\section*{The junction and its invariant}

\paragraph{Geometry and signs.}
A two-dimensional electron gas, such as an InSbAs quantum well, fills the $xy$ plane. The strip $|y|<W/2$ is normal. The half-planes on either side, the leads, carry an induced $s$-wave pair potential. The junction is clean and infinitely long, so the wave number $k$ along $x$ is conserved. The electrons have one parabolic band of mass $m$ and a Rashba coefficient $\alpha$. A magnetic field $B$ along $x$ acts through the Zeeman energy $E_Z=g\mu_B B/2\ge0$ in the strip; its orbital effect and its Zeeman term in the leads are set to zero. In the basis $(\psi_\uparrow,\psi_\downarrow,\psi_\downarrow^\dagger,-\psi_\uparrow^\dagger)$ the Bogoliubov--de Gennes Hamiltonian is
\begin{equation}
\begin{aligned}
H(k)={}&\left[\frac{\hbar^2(k^2-\partial_y^2)}{2m}+\frac{m\alpha^2}{2\hbar^2}-\mu\right]\tau_z
+\alpha\,(k\sigma_y+i\sigma_x\partial_y)\,\tau_z\\
&+E_Z(y)\,\sigma_x+\Delta(y)\,\tau_++\Delta^*(y)\,\tau_- .
\end{aligned}
\label{eq:H}
\end{equation}
The Pauli matrices $\sigma$ act on spin and $\tau$ on the electron--hole index, with $\tau_\pm=(\tau_x\pm i\tau_y)/2$. In the strip $E_Z(y)=E_Z$ and $\Delta(y)=0$. In the leads $E_Z(y)=0$ and $\Delta(y)=\Delta e^{\pm i\phi/2}$, with $\Delta>0$ and the upper sign for $y>W/2$. The chemical potential $\mu=\hbar^2k_F^2/2m=mv_F^2/2$ is measured from the bottom of the Rashba-split band. We use the abbreviations
\begin{equation}
E_T=\frac{\pi\hbar v_F}{2W},\qquad
b=\frac{E_Z}{E_T},\qquad
p=\frac{\phi}{\pi},\qquad
\theta=\frac{E_ZW}{\hbar v_F}=\frac{\pi b}{2},\qquad
\xi=\frac{\hbar v_F}{\Delta}.
\label{eq:defs}
\end{equation}

\paragraph{Why one wave number decides.}
Kitaev's criterion applies to a translation-invariant one-dimensional superconductor whose spectrum is gapped at every $k$. Its invariant $Q=\pm1$ is the product of the ground-state fermion parities at $k=0$ and at the zone boundary. For $Q=-1$, the topological phase, each end binds an odd number of Majorana zero modes. In the continuum the zone boundary becomes $k\to\infty$, where the kinetic energy empties the band and the parity is even. Hence $Q$ is the parity of the $k=0$ sector. The gap at $k\ne0$ is taken as a premise.

\paragraph{Where the spin--orbit coupling goes.}
At $k=0$ the Hamiltonian commutes with $\sigma_x$, whose eigenvalue we call $s=\pm1$. The coefficient of $\tau_z$ is then $(-i\hbar\partial_y-sm\alpha/\hbar)^2/2m-\mu$. Extracting the factor $e^{ism\alpha y/\hbar^2}$ from both the electron and the hole amplitude removes $\alpha$ and leaves
\begin{equation}
H_s=\begin{pmatrix}K+sE_Z(y)&\Delta(y)\\ \Delta^*(y)&-K+sE_Z(y)\end{pmatrix},
\qquad K=-\frac{\hbar^2\partial_y^2}{2m}-\mu .
\label{eq:Hs}
\end{equation}

\paragraph{Count each state once.}
Let $\rightarrow$ and $\leftarrow$ denote spin along $+x$ and $-x$. The block $H_+$ acts on the pair $(\psi_\rightarrow,\psi_\leftarrow^\dagger)$, which already contains every electron mode of the sector; $H_-$ is its particle--hole image. The ground state is therefore obtained by filling the negative levels of $H_+$ alone. The number of filled levels is $\int(\psi_\rightarrow^\dagger\psi_\rightarrow+\psi_\leftarrow\psi_\leftarrow^\dagger)\,dy$, which differs by a constant from the conserved integer $M=N_\rightarrow-N_\leftarrow$, the difference of the electron numbers of the two spins. Since $M$ and $N_\rightarrow+N_\leftarrow$ have the same parity,
\begin{equation}
Q=(-1)^M .
\label{eq:QM}
\end{equation}

\paragraph{Where the count starts.}
Put $y$ on a finite grid. The empty band has $M=0$, and it fills the hole levels, which are half of all levels of $H_+$. At $E_Z=0$ and $\phi=0$ the block $H_+=K\tau_z+\Delta(y)\tau_x$ anticommutes with $\tau_y$. Its spectrum is symmetric about zero, so again half of the levels are filled. This reference point has $M=0$ and is trivial.

\paragraph{What ``without normal reflection'' means.}
Write the wave function as $(u,v)^{T}e^{i\eta k_Fy}$, with $\eta=\pm1$. The Andreev approximation, made for $\Delta,E_Z\ll\mu$ and interfaces without barriers, drops the second derivatives of the envelopes $u,v$ and the coupling between $\eta=+1$ and $\eta=-1$. Each pair $(s,\eta)$ then obeys its own first-order equation,
\begin{equation}
\begin{pmatrix}-i\eta\hbar v_F\partial_y+sE_Z(y)&\Delta(y)\\ \Delta^*(y)&i\eta\hbar v_F\partial_y+sE_Z(y)\end{pmatrix}
\begin{pmatrix}u\\ v\end{pmatrix}=E\begin{pmatrix}u\\ v\end{pmatrix},
\label{eq:And}
\end{equation}
with $u$ and $v$ continuous at the interfaces. Both derivations start from Eqs.~\eqref{eq:QM} and \eqref{eq:And}.

\section*{First route: bound states and their zero crossings}

\paragraph{The arccosine comes from the leads.}
For $|E|<\Delta$ put $E=\Delta\cos\gamma$ with $0<\gamma<\pi$. In a lead, Eq.~\eqref{eq:And} has solutions proportional to $e^{\pm\kappa y}$, with $\hbar v_F\kappa=\sqrt{\Delta^2-E^2}=\Delta\sin\gamma$. On the right the normalizable one is $e^{-\kappa y}$, and the upper row reads $i\eta\sin\gamma\,u+e^{i\phi/2}v=\cos\gamma\,u$. On the left both $\kappa$ and $\phi$ change sign. Thus
\begin{equation}
\left.\frac vu\right|_{W/2}=e^{-i\phi/2-i\eta\gamma},\qquad
\left.\frac vu\right|_{-W/2}=e^{i\phi/2+i\eta\gamma}.
\label{eq:ratios}
\end{equation}

\paragraph{The Zeeman energy comes from the strip.}
There the two rows decouple, and $u\propto e^{i\eta qy}$, $v\propto e^{-i\eta qy}$, with $q=(E-sE_Z)/\hbar v_F$. The field enters both rows with the same sign, because the hole is a missing electron of the opposite spin. From the left interface to the right one the ratio $v/u$ is multiplied by $e^{-2i\eta qW}$. This agrees with Eq.~\eqref{eq:ratios} when $2\eta\gamma+\phi-2\eta qW$ is a multiple of $2\pi$. Dividing by $2\eta$ gives the Andreev levels at $k=0$:
\begin{equation}
\arccos\frac{E}{\Delta}=\frac{(E-sE_Z)W}{\hbar v_F}-\eta\,\frac{\phi}{2}+n\pi,\qquad n\in\mathbb Z .
\label{eq:levels}
\end{equation}
The two signs $s$ and $\eta$ are independent. The substitution $(E,s,\eta,n)\to(-E,-s,-\eta,1-n)$ maps the equation onto itself, which is the particle--hole symmetry between the two blocks.

\paragraph{Why $\Delta$ drops out of the closings.}
At $E=0$ the left side of Eq.~\eqref{eq:levels} equals $\pi/2$, whatever the value of $\Delta$. Since $\pi/2$ and $-\pi/2$ agree modulo $\pi$, the four sign choices give two families of straight lines,
\begin{equation}
\frac{\phi}{2}\pm\frac{\pi}{2}\,\frac{E_Z}{E_T}=\frac{\pi}{2}\pmod\pi .
\label{eq:lines}
\end{equation}

\paragraph{A closing has to be a crossing.}
A level that touched zero and turned back would leave $M$ unchanged. To exclude this, take $s=+1$ and use $\arccos x=\pi/2-\arcsin x$ to rewrite Eq.~\eqref{eq:levels} as
\begin{equation}
F(E)\equiv\arcsin\frac E\Delta+\frac{EW}{\hbar v_F}=x_\eta+\frac\pi2-n\pi,
\qquad x_\eta=\theta+\eta\,\frac\phi2 .
\label{eq:F}
\end{equation}
The function $F$ is odd and strictly increasing. Each pair $(\eta,n)$ therefore has at most one level, and its energy has the sign of the right side. At the zero the slope is
\begin{equation}
\frac{dE}{dx_\eta}=\frac{1}{F'(0)}=\frac{\hbar v_F}{W+\xi}>0 .
\label{eq:slope}
\end{equation}
Each time $x_\eta$ rises through $\pi/2$ modulo $\pi$, one level of $H_+$ passes upward through zero and is emptied. Levels join or leave the continuum at $E=\pm\Delta$, where they keep their sign and their occupation.

\paragraph{Adding up the crossings.}
Start at the reference point, where $x_+=x_-=0$. The change in the number of filled levels of branch $\eta$ is
\begin{equation}
N_\eta=-\left\lfloor\frac{x_\eta}{\pi}+\frac12\right\rfloor ,\qquad M=N_++N_- ,
\label{eq:count}
\end{equation}
where $\lfloor\cdot\rfloor$ is the floor function. Away from the lines \eqref{eq:lines}, $(-1)^{N_\eta}$ is the sign of $\cos x_\eta$. With $2\cos x_+\cos x_-=\cos\phi+\cos2\theta$, Eq.~\eqref{eq:QM} becomes
\begin{equation}
Q=\operatorname{sgn}\left[\cos\phi+\cos\frac{\pi E_Z}{E_T}\right].
\label{eq:Q}
\end{equation}

\paragraph{Reading off the diamond.}
For $0\le\phi\le2\pi$ the condition $Q=-1$ reads $\cos|\phi-\pi|>\cos\pi b$. The cosine decreases on $[0,\pi]$, so the junction is topological for
\begin{equation}
|\phi-\pi|<\frac{\pi E_Z}{E_T}=\frac{2E_ZW}{\hbar v_F},\qquad 0<E_Z\le E_T .
\label{eq:window}
\end{equation}
No expansion in the field was made: the small-field window keeps its linear form up to $E_T$. For $1\le b<2$ it shrinks again, as $|\phi-\pi|<\pi(2-b)$. The region is a diamond with corners $(\phi,E_Z)=(\pi,0)$, $(0,E_T)$, $(2\pi,E_T)$ and $(\pi,2E_T)$. It repeats with periods $2\pi$ in $\phi$ and $2E_T$ in $E_Z$.

\paragraph{At a corner two levels cross.}
Along $E_Z=0$ the two branches cross zero at $\phi=\pi$ in opposite directions, and $M$ stays zero. Along $\phi=0$ both cross upward at $E_Z=E_T$, and $M$ jumps from $0$ to $-2$. On these two paths the gap closes without a change of parity.

\section*{Second route: competing many-body ground states}

This route compares the lowest many-body energies of sectors with different conserved numbers. We first take $\Delta\to\infty$ at fixed $E_T$ and $E_Z$ in Eq.~\eqref{eq:And}, which no longer contains $\mu$, and restore finite $\Delta$ at the end. Throughout, $s=+1$.

\paragraph{A lead becomes a boundary condition.}
In a lead with pair phase $\beta$, and for $E/\Delta\to0$, Eq.~\eqref{eq:And} reduces to $\xi u'=-i\eta e^{i\beta}v$ and $\xi v'=i\eta e^{-i\beta}u$. These combine into
\begin{equation}
\xi\,\partial_y\left(u\pm i\eta e^{i\beta}v\right)=\mp\left(u\pm i\eta e^{i\beta}v\right).
\label{eq:combos}
\end{equation}
The combination that grows into the lead must vanish at its interface. With $\beta=\pm\phi/2$ on the two sides this gives
\begin{equation}
v=-ie^{-i\eta\phi/2}\,u\quad\text{at } y=\frac{\eta W}{2},\qquad
v=ie^{i\eta\phi/2}\,u\quad\text{at } y=-\frac{\eta W}{2}.
\label{eq:bc}
\end{equation}
The other combination decays over the length $\xi$, which tends to zero. The fields are thus confined to the strip and obey Eq.~\eqref{eq:bc} as operator conditions.

\paragraph{The strip unfolds into two rings.}
For given $\eta$, the electron field $u_\eta$ runs in the direction $\eta$ and the hole field $v_\eta$ runs back. Join them into one field on a path of length $2W$:
\begin{equation}
\chi_\eta(z)=
\begin{cases}
u_\eta\big(\eta(z-W/2)\big),&0<z<W,\\
ie^{i\eta\phi/2}\,v_\eta\big(\eta(3W/2-z)\big),&W<z<2W .
\end{cases}
\label{eq:unfold}
\end{equation}
On both halves the operator in Eq.~\eqref{eq:And} becomes $-i\hbar v_F\partial_z+E_Z$. The first condition in Eq.~\eqref{eq:bc} makes $\chi_\eta$ continuous at $z=W$. The second closes the ring with a twist,
\begin{equation}
\chi_\eta(2W)=-e^{i\eta\phi}\,\chi_\eta(0).
\label{eq:twist}
\end{equation}
The minus sign is the product of two factors $i$, one from each lead.

\paragraph{Phase and field act as potentials.}
Put $\chi_\eta=e^{i\eta\phi z/2W}f_\eta$. The field $f_\eta$ is antiperiodic for every $\phi$, and the derivative of the prefactor adds the energy $\eta\hbar v_F\phi/2W=\eta pE_T$. The many-body Hamiltonian of the $k=0$ sector is
\begin{equation}
\mathcal H=\sum_{\eta=\pm}\int_0^{2W}dz\;
f_\eta^\dagger\left[-i\hbar v_F\partial_z+E_T(b+\eta p)\right]f_\eta .
\label{eq:ring}
\end{equation}
The field shifts the potentials of the two rings together, and the phase shifts them oppositely. Each ring conserves its particle number. We measure this number, $N_\eta$, from the sea in which all negative wave numbers of $f_\eta$ are filled. That sea is the ground state at $b=p=0$, so $M=N_++N_-$.

\paragraph{Bosonization isolates the integers.}
For a free chiral fermion with linear dispersion on an antiperiodic ring, Kronig's identity expresses the kinetic energy through the particle number and the density waves. For circumference $2W$ the level spacing is $\pi\hbar v_F/W=2E_T$, and the identity reads
\begin{equation}
\int_0^{2W}dz\,:\!f_\eta^\dagger(-i\hbar v_F\partial_z)f_\eta\!:\;
=E_TN_\eta^2+2E_T\sum_{l=1}^\infty l\,a_{\eta l}^\dagger a_{\eta l}.
\label{eq:Kronig}
\end{equation}
The colons denote normal ordering with respect to the sea. The boson operators $a_{\eta l}$ are the normalized Fourier components of the density, and they commute with $N_\eta$. The first term is the cost of adding $N$ particles in the lowest free states, $2E_T\sum_{j=1}^N(j-\tfrac12)=E_TN^2$; removing $N$ particles costs the same. A uniform potential couples to $N_\eta$ and not to the bosons. The lowest state of each sector is therefore the boson vacuum, with energy
\begin{equation}
\mathcal E=E_T\sum_{\eta=\pm}\left[N_\eta^2+(b+\eta p)N_\eta\right]+C ,
\label{eq:EN}
\end{equation}
where $C$ may depend on $b$ and $p$ but is common to all sectors.

\paragraph{The constraint that makes a checkerboard.}
Introduce $J=N_+-N_-$. Then $N_+^2+N_-^2=(M^2+J^2)/2$, and completing the squares gives, with a new common constant $C'$,
\begin{equation}
\mathcal E(M,J)=\frac{E_T}{2}\left[(M+b)^2+(J+p)^2\right]+C',\qquad M\equiv J\pmod2 .
\label{eq:EMJ}
\end{equation}
The field selects $M$ and the phase selects $J$. The two are tied together because $M-J=2N_-$ is even, and this is how the phase gains control of the fermion parity. A shift $\phi\to\phi+2\pi$ is absorbed by $J\to J-2$ at fixed $M$, so the parity is $2\pi$-periodic.

\paragraph{Diamonds are nearest-point cells.}
By Eq.~\eqref{eq:EMJ} the ground state is the allowed point $(M,J)$ nearest to $(-b,-p)$. Write $X=M+b$ and $Y=J+p$. Changing one $N_\eta$ by one unit changes $M$ by $\epsilon_1=\pm1$ and $J$ by $\epsilon_2=\pm1$, and costs
\begin{equation}
\mathcal E(M+\epsilon_1,J+\epsilon_2)-\mathcal E(M,J)=E_T\,(1+\epsilon_1X+\epsilon_2Y).
\label{eq:cost}
\end{equation}
The smallest of the four costs is $E_T(1-|X|-|Y|)$. Equation~\eqref{eq:EN} is a sum of a convex function of $N_+$ and a convex function of $N_-$, so a sector that is stable against these four moves is the global minimum. Hence $(M,J)$ is the ground state in the cell
\begin{equation}
\left|M+\frac{E_Z}{E_T}\right|+\left|J+\frac\phi\pi\right|<1 .
\label{eq:cell}
\end{equation}
These cells tile the plane. On their edges $b\pm p$ is an odd integer, which is Eq.~\eqref{eq:lines}. Cells that share an edge differ by one in $M$, and by Eq.~\eqref{eq:QM} those with odd $M$ and $J$ are topological. The cell $M=J=-1$ is $|b-1|+|p-1|<1$. For $b\le1$ this is $|p-1|<b$, which is Eq.~\eqref{eq:window}.

\paragraph{Restoring a finite gap.}
At $E=0$, Eqs.~\eqref{eq:combos} and \eqref{eq:bc} follow from Eq.~\eqref{eq:And} for every $\Delta>0$, with no limit taken. Neither Eq.~\eqref{eq:bc} nor the equation in the strip contains $\Delta$. The existence of a zero-energy solution is therefore independent of $\Delta$. Inside a cell the ground state at $\Delta\to\infty$ is nondegenerate, so there is no such solution. Lowering $\Delta$ to any positive value then carries no level through zero, and $M$ keeps its value. The cells \eqref{eq:cell} are the phase diagram at finite $\Delta$ as well.

\section*{Energies inside a diamond}

\paragraph{The routes meet a second time.}
In Eq.~\eqref{eq:F} the distance of $x_\eta$ from the nearest closing is $(\pi/2)(1-|X+\eta Y|)$, with $X$ and $Y$ evaluated in the ground state. Taking the smaller of the two distances, the lowest excitation energy $\varepsilon$ at $k=0$ obeys
\begin{equation}
\arcsin\frac{\varepsilon}{\Delta}+\frac\pi2\,\frac{\varepsilon}{E_T}=\frac\pi2\,\big(1-|X|-|Y|\big).
\label{eq:gap}
\end{equation}
For $\Delta\to\infty$ this gives $\varepsilon=E_T(1-|X|-|Y|)$, the smallest cost in Eq.~\eqref{eq:cost}. For every $\Delta$, $\varepsilon$ is largest at the centre of a cell. The gap of the junction is a minimum over all $k$, so $\varepsilon$ is an upper bound on it.

\paragraph{Scales for a model well.}
As a model of an InSbAs junction take the assumed parameters $m/m_e=$ 0.02, $g=$ 40, $\mu=$ 40 meV, $\Delta=$ 0.2 meV and $W=$ 500 nm. The following numbers belong to this model. They are $\hbar v_F=$ 552 meV\,nm, $\xi=$ 2800 nm and $E_T=$ 1.73 meV. The diamond is widest at $B=2E_T/g\mu_B=$ 1.50 T. The table gives the topological window $\phi_1<\phi<\phi_2$ from Eq.~\eqref{eq:cell}, and $\varepsilon$ at $\phi=\pi$ from Eq.~\eqref{eq:gap}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$B$ (T) & $E_Z/E_T$ & $\phi_1/\pi$ & $\phi_2/\pi$ & $\varepsilon$ (meV)\\
\hline
0.3 & 0.20 & 0.80 & 1.20 & 0.053\\
1.2 & 0.80 & 0.20 & 1.80 & 0.178\\
2.2 & 1.47 & 0.47 & 1.53 & 0.131\\
\hline
\end{tabular}
\end{center}

In all three rows $\Delta$ and $E_Z$ are below a tenth of $\mu$. The model has $\Delta<E_T$, so the second route reaches it through the step that restores a finite gap.

The phase $\phi$ runs from $0$ to $\pi$ in the figure, which shows $\varepsilon$ from Eq.~\eqref{eq:gap} at $B=$ 1.2 T and $E_T=$ 1.73 meV for the model gap, two larger gaps and the limit $\Delta\to\infty$ of the second route; the range from $\pi$ to $2\pi$ is its mirror image. All curves reach zero at the same phase, $\phi_1/\pi=$ 0.20, with the trivial phase to the left and the topological phase to the right. Their height does depend on $\Delta$: at $\phi=\pi$ it is 0.178 meV in the model and 1.39 meV in the limit.

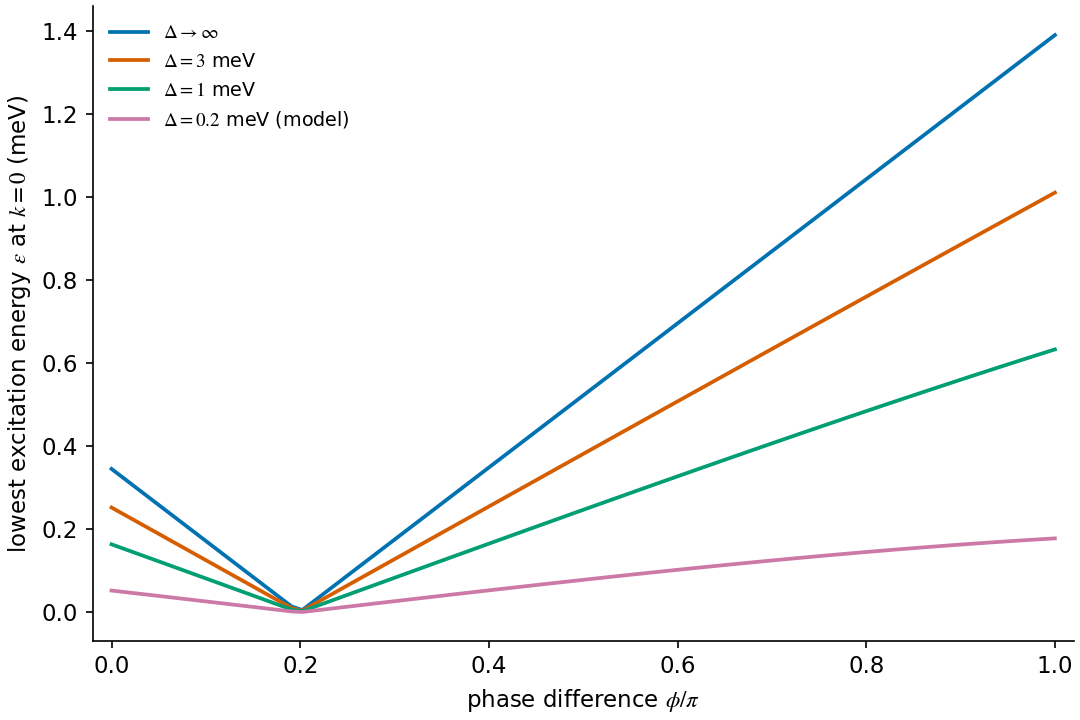

\section*{What each route assumes}

\paragraph{Shared premises.}
Both routes use the mean-field Hamiltonian \eqref{eq:H}: one clean parabolic band, semi-infinite leads of equal and prescribed $\Delta$, and the same $m$, $\mu$ and $\alpha$ in all three regions. The field points along the junction, parallel to the Rashba field at $k=0$, and this makes $M$ a conserved number. Both use the Andreev approximation, which makes $N_+$ and $N_-$ separately conserved. Both fix the trivial phase by the symmetric spectrum at $E_Z=\phi=0$.

\paragraph{Premises of the first route.}
It places no condition on $W/\xi$ and yields every level with $|E|<\Delta$. It obtains the parity by following levels from the reference point. For this it needs the continuum to stay away from zero energy, which the field-free leads ensure, and each closing to be a crossing, which Eq.~\eqref{eq:slope} proves.

\paragraph{Premises of the second route.}
It needs boundary conditions that do not depend on energy, hence the limit $\Delta\to\infty$, and free fermions with linear dispersion, for which Eq.~\eqref{eq:Kronig} holds. It obtains the parity as a quantum number of the state of lowest energy. Its energies \eqref{eq:EMJ} belong to that limit. Its phase boundaries extend to finite $\Delta$ because the zero-energy condition \eqref{eq:bc} is free of $\Delta$.

\paragraph{What the field-free leads contribute.}
Suppose the same Zeeman energy, with $E_Z<\Delta$, acted in the leads too. It would shift the whole spectrum of $H_+$ rigidly, and Eq.~\eqref{eq:F} would become $F(E-E_Z)=\eta\phi/2+\pi/2-n\pi$. The closings would lie at
\begin{equation}
\frac\phi2\pm\left(\frac{E_ZW}{\hbar v_F}+\arcsin\frac{E_Z}{\Delta}\right)=\frac\pi2\pmod\pi .
\label{eq:uniform}
\end{equation}
To first order in the field this replaces $W$ by $W+\xi$ in Eq.~\eqref{eq:window}. The straight edges of the diamonds and their independence of $\Delta$ thus rest on confining the Zeeman term to the strip.

\paragraph{Why $\alpha$ is needed although it is absent from the result.}
Both routes compute the parity at $k=0$, and Kitaev's criterion turns it into a statement about Majorana modes under the premise of a gap at every other $k$. For $\alpha=0$, $\sigma_x$ commutes with $H(k)$ at all $k$, and the number of negative levels of the $s=+1$ block can be followed along $k$. At large $k$ it is half of the levels. Inside a topological diamond it differs from that value at $k=0$ by the odd integer $M$, so a level crosses zero at some $k\ne0$ and the junction is gapless. A nonzero Rashba coefficient is therefore a necessary condition for the diamonds of Eq.~\eqref{eq:Q} to be gapped topological phases.